# Ultrasonic softening of a wire: why is my cycle-averaged stress wrong?

**Question**

I am modelling an element of annealed aluminium wire that is pressed during ultrasonic bonding at room temperature. I treat it as a rigid, perfectly plastic von Mises metal with an assumed yield stress $Y$ = 50 MPa. It flows continuously along the pressing axis while the tool imposes a shear stress $\tau_0\sin\omega t$ with an assumed amplitude $\tau_0$ = 10 MPa. I want the axial stress averaged over one cycle.

The average leads to a complete elliptic integral of the second kind. I took it from a table headed $E(m)$, at the argument $\sqrt3\,\tau_0/Y$, and got a mean stress of 45.34 MPa. That has to be wrong, because averaging the stress point by point over a cycle gives 48.46 MPa. Yet my formula has the right limits, both at zero shear and at the largest shear the metal can carry. Which step is faulty, and how large an error does it cause?

---

**Answer**

Your point-by-point average is right. The table requires the *parameter* $m=3\tau_0^2/Y^2$, and you gave it the *modulus* $k=\sqrt3\,\tau_0/Y$, the square root of the parameter. I will go through the wrong attempt first, show how to recognise that it is wrong without knowing the answer, and then mend it and work out the error.

## Premises and notation

Let $z$ be the pressing axis, which is what "axial" means below, and let $x$ be the direction of vibration. The model has four premises.

1. The stress in the element is uniform. Its nonzero components are $\sigma_{zz}=-\sigma$ and $\sigma_{xz}=\sigma_{zx}=\tau$. The tensor counts tension as positive, so $\sigma>0$ is a compression.
2. The metal is rigid and perfectly plastic, with the von Mises yield condition and its associated flow rule. The uniaxial yield stress $Y$ is a constant, independent of strain, strain rate and time.
3. The shear *stress* is imposed: $\tau=\tau_0\sin\theta$, with phase $\theta=\omega t$ and $\tau_0\ge0$.
4. The axial flow is continuous: the rate of axial compression $\dot\varepsilon$ is positive at every instant.

Since $Y$ and $\tau_0$ are assumed, every stress quoted below belongs to this model of the wire. An overbar denotes the time average over one cycle, and I call $\Delta=Y-\bar\sigma$ the softening.

The modulus and the parameter are

$$k=\frac{\sqrt3\,\tau_0}{Y},\qquad m=k^2=\frac{3\tau_0^2}{Y^2}. \tag{1}$$

Throughout, $E$ is the complete elliptic integral of the second kind as a function of the parameter,

$$E(m)=\int_0^{\pi/2}\sqrt{1-m\sin^2\theta}\;d\theta . \tag{2}$$

The same integral regarded as a function of the modulus is a different function of its argument, so I give it a different symbol:

$$\hat E(k)=\int_0^{\pi/2}\sqrt{1-k^2\sin^2\theta}\;d\theta=E(k^2). \tag{3}$$

## The wrong attempt

**This attempt contains one faulty line, and its answer is wrong.** Its lines are labelled W, and its result carries the subscript w.

The metal flows at every instant, so the stress stays on the yield surface:

$$\sigma^2+3\tau^2=Y^2. \tag{W1}$$

Insert the imposed shear and solve for the compressive stress:

$$\sigma(\theta)=Y\sqrt{1-k^2\sin^2\theta}. \tag{W2}$$

The four quarters of the cycle contribute equally to the average, so

$$\bar\sigma=\frac{2Y}{\pi}\int_0^{\pi/2}\sqrt{1-k^2\sin^2\theta}\;d\theta. \tag{W3}$$

Recognise "the complete elliptic integral of modulus $k$", write it as $E(k)$, and read it from the table of the function (2):

$$\bar\sigma_{\rm w}=\frac{2Y}{\pi}\,E(k)\qquad\text{(wrong)}. \tag{W4}$$

With your inputs $k$ = 0.3464, and the table gives 1.4243 at that argument. The **wrong answer** is therefore a mean stress of 45.34 MPa, or a softening of 4.66 MPa.

This formula passes several checks. It has the dimension of a stress, and it decreases as the amplitude grows. At $k=0$ it gives $\bar\sigma_{\rm w}=Y$, because $E(0)=\pi/2$. As $k\to1$ it gives $2Y/\pi$, because $E(1)=1$, and that is the mean of $Y|\cos\theta|$, to which (W2) reduces in the same limit.

## The symptom

**The supposed mean is lower than the lowest stress in the cycle.** According to (W2), the axial stress moves between $Y$, when the shear passes through zero, and

$$\sigma_{\min}=Y\sqrt{1-k^2}, \tag{4}$$

when the shear peaks. An average of this function has to lie between those two values. For your inputs $\sigma_{\min}$ = 46.90 MPa, whereas the attempt gives 45.34 MPa. The "mean" lies 1.57 MPa below the bottom of the curve that it is supposed to average.

The contradiction covers a whole range of amplitudes. Apply the inequality $\sqrt{1-u}\le1-u/2$ to the integrand of $E(k)$ and use the mean value $1/2$ of $\sin^2\theta$. This gives

$$\bar\sigma_{\rm w}\le Y\left(1-\frac k4\right). \tag{5}$$

Squaring shows that $1-k/4<\sqrt{1-k^2}$ is equivalent to $17k^2/16<k/2$. The wrong mean thus falls below the minimum for every $k$ in $0<k<8/17$, which in your model includes all nonzero amplitudes below 13.6 MPa.

**The dependence on amplitude points to the cause.** The right side of (5) is also the first-order expansion of (W4), so at small amplitude the attempt predicts

$$\Delta_{\rm w}\simeq\frac{Yk}{4}=\frac{\sqrt3}{4}\,\tau_0\qquad\text{(wrong)}. \tag{6}$$

This is linear in $\tau_0$ and independent of $Y$, and the model allows neither property.

Take the linear dependence first. Reversing the sign of $\tau_0$ shifts the shear by half a period, which cannot change an average over a full period. The mean stress is therefore an even function of $\tau_0$. It is also smooth near $\tau_0=0$, since the radicand in (W2) stays positive there, and a smooth even function has no linear term. If you put the reversed amplitude into (W4), you get 54.08 MPa, a mean stress above the yield stress.

Now let $Y$ grow at fixed $\tau_0$. The softening cannot exceed $Y-\sigma_{\min}$, and because $\sqrt{1-k^2}\ge1-k^2$, that difference is at most $Yk^2=3\tau_0^2/Y$. The softening must therefore vanish as $Y\to\infty$. Equation (6) instead has an arbitrarily strong metal softened by 4.33 MPa at your amplitude.

Both failures say that one power of $\tau_0/Y$ has been lost. The yield condition contains the square of the shear stress, and somewhere that square has become a first power.

## The faulty line

Lines (W1) to (W3) are correct, and each contains the shear through its square. **The fault is the step from (W3) to (W4).** The integral in (W3) is $\hat E(k)$, which equals $E(k^2)$. What (W4) evaluates is, by definition (2),

$$E(k)=\int_0^{\pi/2}\sqrt{1-k\sin^2\theta}\;d\theta ,$$

with $k$ in front of $\sin^2\theta$ where (W3) has $k^2$.

This explains why your two limits did not expose the slip. The equation $k^2=k$ has the roots $0$ and $1$, so you tested the formula at the two amplitudes where modulus and parameter coincide. Between them $k>k^2$, and the attempt subtracts too much under the root at every phase with nonzero shear.

In effect, (W4) solves the problem for a different amplitude $\tau_{\rm eff}$, defined by $3\tau_{\rm eff}^2/Y^2=k$:

$$\tau_{\rm eff}=\frac{\tau_0}{\sqrt k}. \tag{7}$$

You asked about an amplitude of 10 MPa and received the answer for 17.0 MPa.

To find out which convention a table uses, look at an interior argument such as $1/2$. A table in terms of the parameter shows $E(1/2)$ = 1.3506 there. A table in terms of the modulus shows $\hat E(1/2)=E(1/4)$ = 1.4675.

## The mended derivation

I start from the stress tensor, because the flow rule fixes both the sign of the root in (W2) and the range of $m$.

**Yield condition.** The mean normal stress is $-\sigma/3$. Subtracting it from the diagonal gives the deviator, in the order $x,y,z$:

$$\mathbf s=\begin{pmatrix}\sigma/3&0&\tau\\0&\sigma/3&0\\\tau&0&-2\sigma/3\end{pmatrix}.$$

The von Mises condition is $\tfrac32 s_{ij}s_{ij}=Y^2$, with summation over repeated indices. Here $s_{ij}s_{ij}=\tfrac23\sigma^2+2\tau^2$, so at yield

$$\sigma^2+3\tau^2=Y^2. \tag{8}$$

**Flow rule.** The associated flow rule makes the strain-rate tensor proportional to the deviator, $D_{ij}=\lambda s_{ij}$. The multiplier $\lambda$ is non-negative, and it is zero when the stress lies inside the yield surface. The axial compression rate and the engineering shear rate are

$$\dot\varepsilon=-D_{zz}=\tfrac23\lambda\sigma,\qquad \dot\gamma=2D_{xz}=2\lambda\tau. \tag{9}$$

Premise 4 demands $\dot\varepsilon>0$, and hence both $\lambda>0$ and $\sigma>0$. The first inequality keeps the stress on the yield surface throughout the cycle. The second selects the positive root of (8):

$$\sigma(\theta)=Y\sqrt{1-m\sin^2\theta}. \tag{10}$$

The yield stress itself has not changed. The axial stress falls because the shear takes up part of the fixed sum in (8).

**Range of the parameter.** Eliminating $\lambda$ from (9) gives the shear rate that accompanies the axial flow:

$$\dot\gamma=\frac{3\tau}{\sigma}\,\dot\varepsilon=\frac{\sqrt3\,k\sin\theta}{\sqrt{1-m\sin^2\theta}}\;\dot\varepsilon. \tag{11}$$

For $m<1$ this is finite at every phase, so the four premises are compatible. At $m=1$ the axial stress vanishes at the shear peaks, where a positive $\dot\varepsilon$ would need an unbounded shear rate; that case is to be read as the limit $m\to1$. For $m>1$ the peak shear lies outside the yield surface whatever the axial stress. The amplitude must therefore stay below $Y/\sqrt3$, which is 28.9 MPa in your model.

**Cycle average.** Changing the variable from $t$ to $\theta=\omega t$ removes the frequency:

$$\bar\sigma=\frac{\omega}{2\pi}\int_0^{2\pi/\omega}\sigma\,dt=\frac{Y}{2\pi}\int_0^{2\pi}\sqrt{1-m\sin^2\theta}\;d\theta .$$

The function $\sin^2\theta$ has period $\pi$ and is symmetric about $\pi/2$, so the last integral is four times the integral from $0$ to $\pi/2$. That one matches definition (2) symbol for symbol, and the result is

$$\boxed{\;\bar\sigma=\frac{2Y}{\pi}\,E(m),\qquad m=\frac{3\tau_0^2}{Y^2}<1\;} \tag{12}$$

Under premises 1 to 4 the mean stress depends on neither the frequency nor the rate of compression. It decreases from $Y$ at $m=0$ towards $2Y/\pi$ as $m\to1$, so the softening stays below $1-2/\pi$ of the yield stress, or 36.3 %.

For your inputs $m$ = 0.120 and $E(m)$ = 1.5226. The **correct mean stress** is 48.46 MPa, which agrees with your point-by-point average, and the softening is 1.54 MPa.

## Checking the mended result

**Small amplitudes.** Put $c_n=4^{-n}\binom{2n}{n}$. The binomial series is $\sqrt{1-u}=1-\sum_{n\ge1}c_nu^n/(2n-1)$, and the mean of $\sin^{2n}\theta$ over a cycle is $c_n$. For $m<1$ the series for (10) converges uniformly in $\theta$ and can be averaged term by term. The fractional softening $S=\Delta/Y$ is then

$$S(m)=1-\frac2\pi E(m)=\sum_{n=1}^{\infty}\frac{c_n^2\,m^n}{2n-1}=\frac m4+\frac{3m^2}{64}+\frac{5m^3}{256}+\cdots \tag{13}$$

Its leading term gives

$$\Delta\simeq\frac{3\tau_0^2}{4Y}. \tag{14}$$

This is even in $\tau_0$ and vanishes as $Y\to\infty$, so both defects of (6) are gone. For your inputs (14) gives 1.50 MPa, against the full value of 1.54 MPa.

**Bounds that need no table.** With $u=\sin^2\theta$, the stress $Y\sqrt{1-mu}$ is a concave function of $u$ on the interval from $0$ to $1$. It therefore lies above the chord joining its end points and below its tangent at $u=1/2$. Both lines are linear in $u$, whose mean is $1/2$, so averaging them gives

$$\frac Y2\left(1+\sqrt{1-m}\right)\le\bar\sigma\le Y\sqrt{1-\frac m2}. \tag{15}$$

For your inputs the mean must lie between 48.452 MPa and 48.477 MPa. Equation (12) gives 48.464 MPa, inside this interval. The lower bound is the midpoint of $\sigma_{\min}$ and $Y$, so the mended mean lies above the minimum stress at every nonzero amplitude in the allowed range.

The plot below shows the correct mean (12), the wrong mean (W4) and the minimum stress (4) against the shear amplitude, for the assumed $Y$ = 50 MPa. The two means share the limits $Y$ and $2Y/\pi$ that you tested, but the wrong one is lower everywhere between them. It leaves $Y$ with a finite slope where the other two curves start flat, so at small amplitudes, including your 10 MPa, it runs below the lowest stress in the cycle.

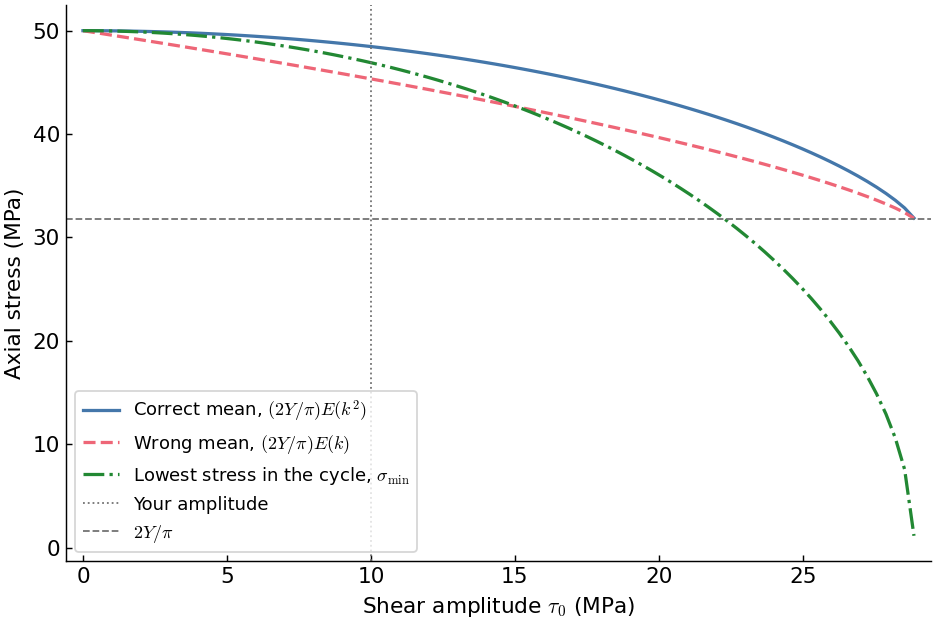

## The size of the error

**In the mean stress.** The wrong formula falls short of the right one by

$$\bar\sigma-\bar\sigma_{\rm w}=\frac{2Y}{\pi}\left[E(k^2)-E(k)\right]. \tag{16}$$

Since $E$ is a decreasing function and $k^2<k$, this is positive throughout $0<k<1$: the slip underestimates the stress needed to keep the metal flowing. For your wire model the shortfall is 3.13 MPa, or 6.5 % of the correct mean.

The shortfall vanishes at both ends of the range. Maximising (16) numerically puts its largest value at $k$ = 0.586, where it is 7.6 % of $Y$. In your model that is 3.81 MPa, at an amplitude of 16.9 MPa.

**In the softening.** The same difference is a larger fraction of the softening, the quantity that measures the effect of the ultrasound. The attempt gives 4.66 MPa instead of 1.54 MPa, too much by a factor of 3.04. In general,

$$\frac{\Delta_{\rm w}}{\Delta}=\frac{S(k)}{S(k^2)}=\frac1k\cdot\frac{S(k)/k}{S(k^2)/k^2}. \tag{17}$$

All coefficients in (13) are positive, so $S(u)/u$ increases with $u$, from $1/4$ at $u\to0$ to $1-2/\pi$ at $u=1$. The last fraction in (17) thus lies between $1$ and $4(1-2/\pi)$, and for $0<k<1$

$$\frac1k<\frac{\Delta_{\rm w}}{\Delta}<\frac{4(1-2/\pi)}{k}. \tag{18}$$

The factor by which the softening is overstated grows without bound as the amplitude goes to zero, even though the error in the mean stress goes to zero there. The table shows both measures for the assumed yield stress of 50 MPa.

| $\tau_0$ (MPa) | $k$ | Correct $\bar\sigma$ (MPa) | Wrong $\bar\sigma_{\rm w}$ (MPa) | Shortfall (% of $\bar\sigma$) | $\Delta_{\rm w}/\Delta$ |
|---|---|---|---|---|---|
| 2 | 0.069 | 49.94 | 49.12 | 1.6 | 14.6 |
| 5 | 0.173 | 49.62 | 47.76 | 3.8 | 5.94 |
| 10 | 0.346 | 48.46 | 45.34 | 6.5 | 3.04 |
| 15 | 0.520 | 46.43 | 42.68 | 8.1 | 2.05 |
| 20 | 0.693 | 43.31 | 39.66 | 8.4 | 1.55 |
| 25 | 0.866 | 38.55 | 36.02 | 6.6 | 1.22 |

**In an inferred amplitude.** Suppose you use the formula backwards, to find the shear amplitude from a known mean stress and a known $Y$. Because $E$ is monotonic, solving $E(u)=\pi\bar\sigma/(2Y)$ gives the single root $u=m$. The slip takes this root for the modulus and returns the amplitude

$$\tau_{0,\rm w}=\frac{Ym}{\sqrt3}=k\,\tau_0 , \tag{19}$$

which is too small by the factor $k$. From the mean stress of 48.46 MPa you would infer 3.46 MPa. Reading the same root as the parameter gives $\tau_0=Y\sqrt{m/3}$ = 10 MPa, the amplitude that was imposed.